\section*{Which supply voltage gives an inverter its least energy-delay product?}

I am choosing the supply voltage $V$ of a CMOS inverter that drives a fixed load, and I want the product of switching energy and delay to be as small as possible. My model is this:

\begin{itemize}
\item The pull-down transistor is velocity-saturated. With its gate at $V>V_T$ it carries the current $I=K(V-V_T)^A$, with $V_T=0.3$ V and $A=1$.
\item The drive constant is $K=0.2$ mA/V and the load capacitance is $C=2$ fF. Both are assumed values, and $C$, $K$ and $V_T$ do not depend on $V$.
\item The input steps from 0 to $V$ in no time. The current $I$ then stays constant while the output falls from $V$ to $V/2$, and the pull-up transistor is off. The time of this fall is the delay $t$.
\item The energy $E$ is what the supply delivers in one full cycle of the output, up to $V$ and back to 0. Leakage and direct current from supply to ground are set to zero.
\end{itemize}

The present supply is $V_0=0.9$ V. Which $V$ minimizes $Et$, and what do I gain in energy and lose in delay by going there? How far may the supply then stray before $Et$ is 10\,\% above its minimum?

\section*{Answer}

Set the supply to $\tfrac32V_T=0.450$ V. Compared with $V_0$, the energy falls to a quarter, the delay doubles and the product halves. The supply may then lie anywhere from 0.386 V to 0.553 V. I keep $A$ general, with $1\le A\le 2$, until the optimum is found; $K$ then has the unit ampere per volt to the power $A$.

\subsection*{Energy and delay}

While the output rises from 0 to $V$, the charge $CV$ leaves the supply at the constant voltage $V$. While the output falls, the load discharges to ground and the supply delivers nothing. One cycle therefore costs
\begin{equation}
E=CV^2 .
\label{energy}
\end{equation}
During the delay, the constant current $I$ removes the charge $CV/2$ from the load, so
\begin{equation}
t=\frac{CV}{2I}=\frac12\,\frac{CV}{K(V-V_T)^A} .
\label{delay}
\end{equation}
The product to be minimized is
\begin{equation}
P(V)=Et=\frac12\,\frac{C^2}{K}\,\frac{V^3}{(V-V_T)^A},\qquad V>V_T .
\label{product}
\end{equation}

\subsection*{The optimum}

Differentiate and divide by $P$, which is positive:
\begin{equation}
\frac1P\frac{dP}{dV}=\frac3V-\frac{A}{V-V_T}
=\frac{(3-A)V-3V_T}{V(V-V_T)} .
\label{slope}
\end{equation}
The factor $C^2/K$ has cancelled, so neither the load nor the drive constant affects the position of the optimum. The denominator is positive for $V>V_T$, and $3-A$ is positive too. The slope is thus negative below the zero of the numerator and positive above it, which makes this zero the minimum over all $V>V_T$:
\begin{equation}
V^*=\frac{3V_T}{3-A} .
\label{optimum}
\end{equation}
A square-law device, $A=2$, would give $3V_T$. Yours has $A=1$, hence
\begin{equation}
V^*=\tfrac32V_T=0.450\ \mathrm{V},
\qquad V^*-V_T=0.150\ \mathrm{V} .
\end{equation}

\subsection*{Energy and delay at the optimum}

Equations \eqref{energy} and \eqref{delay} give
\begin{equation}
E^*=(2\ \mathrm{fF})(0.450\ \mathrm{V})^2=0.405\ \mathrm{fJ},
\end{equation}
\begin{equation}
t^*=\frac12\,\frac{(2\ \mathrm{fF})(0.450\ \mathrm{V})}
{(0.2\ \mathrm{mA/V})(0.150\ \mathrm{V})}=15\ \mathrm{ps} .
\end{equation}
The units work out because $\mathrm{fF\,V^2}=\mathrm{fJ}$ and $\mathrm{fF\,V/mA}=\mathrm{ps}$. For the product, put $V=\tfrac32V_T$ and $A=1$ into \eqref{product}:
\begin{equation}
P^*=\frac{27}{8}\,\frac{C^2V_T^2}{K}=6.08\ \mathrm{fJ\,ps} .
\end{equation}
At the present supply, the same formulas give $E_0=1.62$ fJ and $t_0=7.50$ ps, so
\begin{equation}
\frac{E^*}{E_0}=\frac14,\qquad \frac{t^*}{t_0}=2,\qquad \frac{P^*}{P_0}=\frac12 .
\end{equation}
The energy ratio is the square of the voltage ratio $V^*/V_0=\tfrac12$. The delay ratio combines half the charge with a quarter of the current, since the overdrive $V-V_T$ drops from 0.600 V to 0.150 V.

\subsection*{How far the supply may stray}

Measure the supply in thresholds, $x=V/V_T$. For $A=1$,
\begin{equation}
\frac{P}{P^*}=\frac{4x^3}{27(x-1)}
=1+\frac{4\,(x-\frac32)^2(x+3)}{27(x-1)} .
\label{ratio}
\end{equation}
The last term is zero at $x=\tfrac32$ and positive at every other $x>1$, which confirms the minimum without calculus.

Let $\delta$ be the permitted relative excess, here 10\,\%. The edges of the permitted range satisfy $P/P^*=1+\delta$, or
\begin{equation}
f(x)=x^3-\tfrac{27}{4}(1+\delta)(x-1)=0 .
\label{cubic}
\end{equation}
Since $f(1)=1$ is positive, $f(\tfrac32)=-\tfrac{27}{8}\delta$ is negative and $f$ grows without bound at large $x$, there is one edge on each side of the optimum. To find them, substitute $x=3\sqrt{1+\delta}\,\cos\theta$ and use $4\cos^3\theta-3\cos\theta=\cos3\theta$. Equation \eqref{cubic} becomes
\begin{equation}
\cos3\theta=-\frac{1}{\sqrt{1+\delta}} .
\end{equation}
With $\theta_0=\frac13\arccos\left(-1/\sqrt{1+\delta}\right)$, the two roots above $x=1$ are
\begin{equation}
x_+=3\sqrt{1+\delta}\,\cos\theta_0,\qquad
x_-=3\sqrt{1+\delta}\,\cos\left(\tfrac{2\pi}{3}-\theta_0\right) .
\end{equation}
The third root, at the angle $\frac{2\pi}{3}+\theta_0$, is negative and is discarded. For your tolerance, $x_-=1.29$ and $x_+=1.84$. Multiplication by $V_T=0.3$ V gives
\begin{equation}
0.386\ \mathrm{V}\ \le V\le\ 0.553\ \mathrm{V} .
\end{equation}

The four supplies compare as follows:

\begin{center}
\begin{tabular}{lcccc}
\hline
 & $V$ (V) & $E$ (fJ) & $t$ (ps) & $Et$ (fJ\,ps)\\
\hline
Lower edge & 0.386 & 0.298 & 22.4 & 6.68\\
Optimum & 0.450 & 0.405 & 15 & 6.08\\
Upper edge & 0.553 & 0.611 & 10.9 & 6.68\\
Present & 0.9 & 1.62 & 7.50 & 12.2\\
\hline
\end{tabular}
\end{center}

The margin is narrower below the optimum, 0.0638 V, than above it, 0.103 V. A supply that may drift equally far both ways therefore has its permitted drift set by the lower edge if it is centred on $V^*$. Centred midway between the edges, at 0.470 V, it may drift by 0.0833 V either way and still meet your 10\,\% limit.

How fast does the product grow when the supply leaves the optimum? The curve shows $Et$ against $V$ for $C=2$ fF, $K=0.2$ mA/V, $V_T=0.3$ V and $A=1$, with the permitted limit 10\,\% above the minimum. It climbs more steeply towards the threshold than towards higher supplies, so it crosses the limit closer to $V^*$ on the low side.

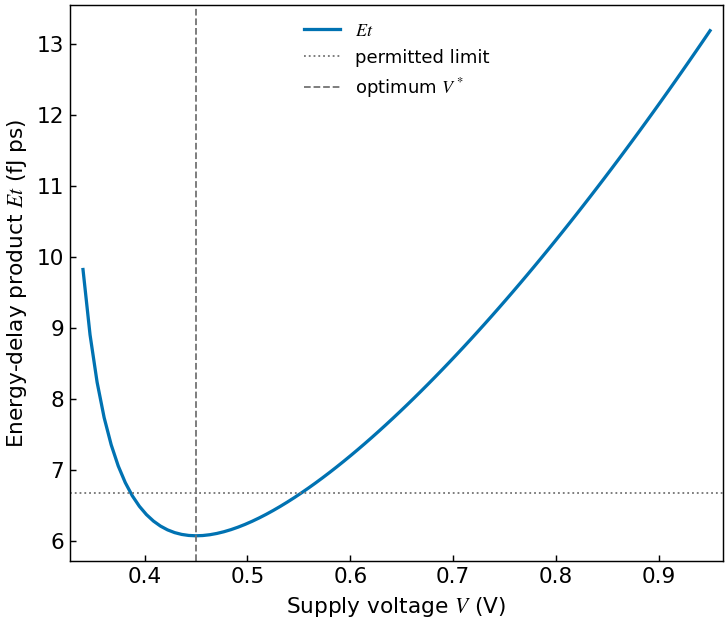

